# Wolynes' imaginary-time rate: notes in the margin

**Beside the statement of the result.** An electron hops from trap D to trap A in a model gate oxide. The nuclei move under $H_D$ before the hop and under $H_A$ after it, and a constant real coupling $V$ joins the two electronic states:

$$H=H_D|D\rangle\langle D|+H_A|A\rangle\langle A|+V\big(|D\rangle\langle A|+|A\rangle\langle D|\big).$$

With $\beta=1/k_BT$, $Z_D=\mathrm{Tr}\,e^{-\beta H_D}$ and $0<\tau<\beta\hbar$, define

$$c(\tau)=\mathrm{Tr}\!\left[e^{-(\beta\hbar-\tau)H_D/\hbar}\,e^{-\tau H_A/\hbar}\right].$$

The Wolynes rate is

$$k_W=\frac{V^2}{\hbar^2}\sqrt{\frac{2\pi}{(\ln c)''(\tau^*)}}\;\frac{c(\tau^*)}{Z_D},\qquad (\ln c)'(\tau^*)=0. \tag{1}$$

Primes are derivatives with respect to $\tau$, which is a time. The root therefore has the dimension of time, and $k_W$ that of a rate.

**Beside "the stationary point".** Let $H_D|m\rangle=E_m|m\rangle$ and $H_A|n\rangle=E_n|n\rangle$. Inserting both bases gives

$$c(\tau)=\sum_{m,n}|\langle n|m\rangle|^2e^{-\beta E_m}e^{-\tau(E_n-E_m)/\hbar}. \tag{2}$$

This is a sum of exponentials with non-negative weights, so $\ln c$ is convex. It is strictly convex once two different values of $E_n-E_m$ carry weight. A stationary point in the interval is then a unique minimum, and the root in (1) is real. That such a point exists is a premise.

For equivalent traps an exchange operation $Q$ turns $H_D$ into $H_A$ and back. Applying $Q$ inside the trace gives $c(\beta\hbar-\tau)=c(\tau)$, hence $\tau^*=\beta\hbar/2$.

## First derivation: real time and a shifted contour

**Beside "the rate is a time integral".** Start in D with nuclear density operator $e^{-\beta H_D}/Z_D$. To first order in $V$, the operator that carries the nuclei to A by time $s$ is

$$-\frac{iV}{\hbar}\int_0^{s}du\;e^{-iH_A(s-u)/\hbar}e^{-iH_Du/\hbar}.$$

Multiply by the adjoint, with integration variable $u'$, and take the thermal trace. The two propagators under $H_A$ combine into $e^{-iH_A(u'-u)/\hbar}$. Since $e^{-\beta H_D}$ commutes with $H_D$, cyclic invariance leaves a function of $t=u'-u$ alone:

$$P_A(s)=\frac{V^2}{\hbar^2}\int_0^s\!\!du\int_0^s\!\!du'\,C(u'-u),\qquad C(t)=\frac{1}{Z_D}\mathrm{Tr}\!\left[e^{-\beta H_D}e^{iH_Dt/\hbar}e^{-iH_At/\hbar}\right].$$

The double integral equals $\int_{-s}^{s}(s-|t|)C(t)\,dt$, and its derivative with respect to $s$ is $\int_{-s}^{s}C(t)\,dt$. Assume that $C$ decays within a time during which $P_A$ stays small. The growth rate of $P_A$ is then constant after that decay. Comparison with the definition of $c$ shows $C(t)=c(it)/Z_D$, so

$$k=\frac{V^2}{\hbar^2Z_D}\int_{-\infty}^{\infty}c(it)\,dt. \tag{3}$$

**Beside "deform the contour".** Put $z=\tau+it$ in (2). Each term has the modulus it has at $t=0$, so the sum converges absolutely and

$$|c(\tau+it)|\le c(\tau).$$

Thus $c$ is analytic in the strip $0<\mathrm{Re}\,z<\beta\hbar$, provided $c(\tau)$ is finite there, and continuous up to its left edge. If $c(\tau+it)\to0$ uniformly for $0\le\tau\le\tau^*$ as $|t|\to\infty$, the horizontal ends of the contour contribute nothing. Cauchy's theorem gives

$$\int_{-\infty}^{\infty}c(it)\,dt=\int_{-\infty}^{\infty}c(\tau^*+it)\,dt. \tag{4}$$

The shift changes no value. It places the integration line where the modulus peaks at $t=0$ and the linear term of $\ln c$ vanishes.

**Beside "expand to second order".** Since $(it)^2=-t^2$, the minimum along the real direction is a maximum along the line:

$$\ln c(\tau^*+it)=\ln c(\tau^*)-\tfrac12(\ln c)''(\tau^*)\,t^2+\dots$$

Keeping the terms shown,

$$\int_{-\infty}^{\infty}c(\tau^*+it)\,dt\simeq c(\tau^*)\sqrt{\frac{2\pi}{(\ln c)''(\tau^*)}}.$$

Insertion into (3) gives (1).

## Second derivation: energies and a reweighted gap

**Beside "Fermi's golden rule".** This route uses neither a time integral nor a contour. It starts from transitions between vibronic states, with thermal weights on the initial ones:

$$k=\frac{2\pi V^2}{\hbar}\rho(0),\qquad \rho(\varepsilon)=\frac1{Z_D}\sum_{m,n}e^{-\beta E_m}|\langle n|m\rangle|^2\,\delta(\varepsilon-E_n+E_m). \tag{5}$$

The final states are assumed dense enough for $\rho$ to be a smooth density near zero. Its integral is one, because $\sum_n|\langle n|m\rangle|^2=1$.

**Beside "sample where the states cross".** Reweight the transition energies by an exponential:

$$\rho_\tau(\varepsilon)=\frac{Z_D}{c(\tau)}\,e^{-\tau\varepsilon/\hbar}\rho(\varepsilon).$$

By (2), $\int e^{-\tau\varepsilon/\hbar}\rho(\varepsilon)\,d\varepsilon=c(\tau)/Z_D$, so $\rho_\tau$ is normalised. At $\varepsilon=0$ the exponential equals one, whence

$$\rho(0)=\frac{c(\tau)}{Z_D}\,\rho_\tau(0). \tag{6}$$

This identity holds for each $\tau$ in the interval. Differentiating the normalisation integral once and twice gives the mean and variance of $\rho_\tau$:

$$\langle\varepsilon\rangle_\tau=-\hbar(\ln c)',\qquad \sigma_\tau^2=\hbar^2(\ln c)''.$$

The condition $(\ln c)'=0$ therefore centres the reweighted distribution on resonance.

**Beside "assume Gaussian statistics".** Replace $\rho_{\tau^*}(0)$ by the central height of a Gaussian with the same mean and variance:

$$\rho_{\tau^*}(0)\simeq\frac{1}{\sqrt{2\pi}\,\hbar\sqrt{(\ln c)''(\tau^*)}}.$$

Equations (5) and (6) then give

$$k\simeq\frac{2\pi V^2}{\hbar}\,\frac{c(\tau^*)}{Z_D}\,\frac{1}{\sqrt{2\pi}\,\hbar\sqrt{(\ln c)''(\tau^*)}},$$

which is (1), since $2\pi/\sqrt{2\pi}=\sqrt{2\pi}$.

## What each route assumes

**Shared premises.** Both routes take $V$ constant and weak, the donor thermalised, and a stationary point inside the interval.

**The time route.** It needs a decay of $C(t)$ that is fast compared with the loss of donor population, the uniform decay that permits the contour shift, and the truncation of $\ln c$ after second order.

**The energy route.** It needs Fermi's golden rule with a smooth density of transition energies, and a reweighted density whose height at zero is the Gaussian one. The local central limit theorem supplies this height in the limit $N\to\infty$ if, in the $\tau^*$ ensemble, the gap is a sum of $N$ independent, identically distributed contributions with zero mean, finite variance and bounded density.

## Notes on use

**Beside "the variance of the gap".** Let $U=H_A-H_D$. Differentiation under the trace gives

$$c'=-\frac1\hbar\mathrm{Tr}\!\left[e^{-(\beta\hbar-\tau)H_D/\hbar}\,U\,e^{-\tau H_A/\hbar}\right],$$

$$c''=\frac1{\hbar^2}\mathrm{Tr}\!\left[e^{-(\beta\hbar-\tau)H_D/\hbar}\,U\,e^{-\tau H_A/\hbar}\,U\right].$$

With equal kinetic energies, $U$ is a function of the nuclear positions. The trace becomes a closed imaginary-time path that spends $\tau$ on the acceptor surface and $\beta\hbar-\tau$ on the donor surface. The first derivative samples $U$ at one junction of the two segments. The second correlates $U$ at both junctions, so $\sigma_\tau^2$ is a two-point quantity and is not defined as the variance of $U$ at a single junction.

**Beside "for the spin-boson model".** Take one mode of frequency $\omega$ with $H_D=\hbar\omega a^\dagger a$ and

$$U=\hbar\omega\left[g(a+a^\dagger)+g^2\right],\qquad S=g^2,\qquad \lambda=S\hbar\omega.$$

The common zero-point energy is dropped, since it cancels in $c/Z_D$. In the interaction picture, $c(\tau)/Z_D$ is the thermal average of the ordered exponential of $-\int_0^\tau U(u)\,du/\hbar$. For a linear coupling Wick's theorem ends the cumulant series at second order. With $b=\beta\hbar\omega$ the position correlation is

$$\langle(a+a^\dagger)(u)\,(a+a^\dagger)(0)\rangle=\frac{\cosh(b/2-\omega u)}{\sinh(b/2)},\qquad 0\le u\le\beta\hbar,$$

and therefore

$$\ln\frac{c}{Z_D}=-S\omega\tau+\frac{S\omega^2}{\sinh(b/2)}\int_0^\tau(\tau-u)\cosh\!\left(\frac b2-\omega u\right)du
=-S\,\frac{\cosh(b/2)-\cosh(b/2-\omega\tau)}{\sinh(b/2)}.$$

Independent modes add in $\ln(c/Z_D)$. For equivalent traps, $\tau^*=\beta\hbar/2$ and (1) becomes

$$k_W=\frac{V^2}{\hbar^2}\sqrt{\frac{2\pi}{\sum_jS_j\omega_j^2/\sinh(b_j/2)}}\;\exp\!\Big[-\sum_jS_j\tanh(b_j/4)\Big]. \tag{7}$$

This is the saddle-point rate of the spin-boson model, obtained from its explicit $c(\tau)$.

**Beside "the classical limit".** Letting each $\omega_j\to0$ at fixed $\lambda_j$ gives, with $\lambda=\sum_j\lambda_j$,

$$\ln\frac{c}{Z_D}\to-\frac{\lambda\tau}{\hbar}\left(1-\frac{\tau}{\beta\hbar}\right).$$

A free-energy difference $\Delta$ (acceptor minus donor) adds $-\Delta\tau/\hbar$. The stationary point is $\tau^*=\beta\hbar(\lambda+\Delta)/(2\lambda)$, which lies inside the interval for $|\Delta|<\lambda$. Then (1) yields the Marcus rate

$$k_M=\frac{V^2}{\hbar}\sqrt{\frac{\pi\beta}{\lambda}}\;e^{-\beta(\lambda+\Delta)^2/(4\lambda)}.$$

Here $\ln c$ is quadratic, so the Gaussian step introduces no error.

For a general classical gap, $c(\tau)/Z_D=\langle e^{-\tau U/\hbar}\rangle_D$, and the classical golden-rule rate is $(2\pi V^2/\hbar)\langle\delta(U)\rangle_D$. By (6), formula (1) reproduces it if and only if

$$\sqrt{2\pi}\,\sigma_{\tau^*}\,\rho_{\tau^*}(0)=1.$$

A Gaussian distribution in the $\tau^*$ ensemble is sufficient for this but not necessary. A counterexample is a mixture of three Gaussians of unit width (energy in units of that width): weight 1/2 at zero and weight 1/4 at each of $\pm d$. It has zero mean and variance $1+d^2/2$, and it meets the condition at $d$ = 2.15. The condition fixes one height, not the whole distribution.

**Beside "insert numbers".** Take equivalent traps at 300 K. The model has an assumed optical phonon energy of 60 meV, an assumed optical reorganisation energy $\lambda_o$ of 0.8 eV, an assumed slow part $\lambda_s$ of 0.4 eV in the classical limit above, and an assumed coupling of 1 meV. With $S=\lambda_o/(\hbar\omega)$, $b=\beta\hbar\omega$ and $x=\omega t$, define

$$A=\frac{S}{\sinh(b/2)},\qquad v=\frac{2\lambda_s}{\beta(\hbar\omega)^2}.$$

On the shifted line the integrand is real and positive:

$$\frac{c(\tau^*+it)}{c(\tau^*)}=\exp\!\left[-\tfrac12vx^2-A(1-\cos x)\right].$$

Its integral over $x$ gives the golden-rule rate of the model. Expanding $e^{A\cos x}$ in Bessel functions gives the same number as a sum over $p$ exchanged phonons, which is the energy-side evaluation:

$$\int_{-\infty}^{\infty}e^{-vx^2/2-A(1-\cos x)}dx=\sqrt{\frac{2\pi}{v}}\;e^{-A}\sum_{p=-\infty}^{\infty}I_p(A)\,e^{-p^2/(2v)}.$$

The stationary point lies at $\tau^*$ = 12.7 fs. The rates are:

| Evaluation | Rate (1/s) |
|---|---|
| Wolynes formula (1) | 3.21 × 10⁵ |
| golden-rule integral | 3.23 × 10⁵ |
| Marcus formula, $\lambda=\lambda_o+\lambda_s$, $\Delta=0$ | 1.40 × 10⁵ |

The Wolynes rate is 2.30 times the Marcus rate. Two inequalities for $y>0$ fix the direction: $\tanh y<y$ lowers the exponent's magnitude in (7), and $\sinh y>y$ enlarges its prefactor.

The plot below shows the three rates against temperature for equivalent traps, with $\hbar\omega$ = 60 meV, $\lambda_o$ = 0.8 eV, $\lambda_s$ = 0.4 eV and $V$ = 1 meV held fixed. The Wolynes and golden-rule curves nearly coincide on this scale, while the Marcus curve falls further below them as the temperature drops.

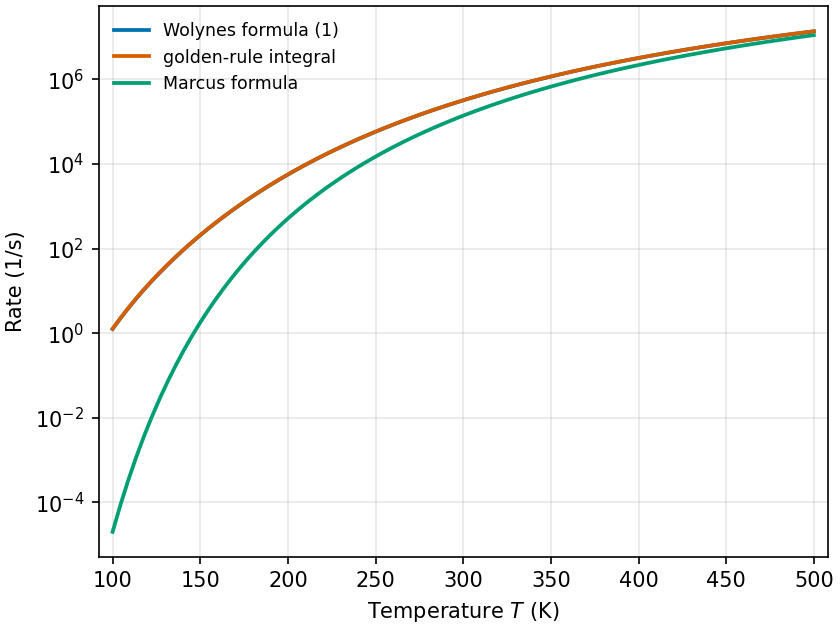

**Beside "higher terms are dropped".** For equivalent traps the cubic term of $\ln c$ vanishes by symmetry. The quartic term is $+Ax^4/24$. Averaging it over the Gaussian of inverse variance $A+v$ gives the first correction:

$$\frac{k}{k_W}=1+\frac{A}{8(A+v)^2}+\dots$$

The two terms shown give 1.0051; the integral gives 1.0052.

**Beside "a single mode suffices".** Set $\lambda_s=0$ and keep the optical mode alone. The integrand on the shifted line is then positive and periodic, so the integral diverges, while (1) stays finite. In energy language, $\rho$ is a set of discrete lines, one of them at resonance. The decay premise of the first route and the smoothness premise of the second fail together. A finite value from (1) is therefore no proof that a golden-rule rate exists.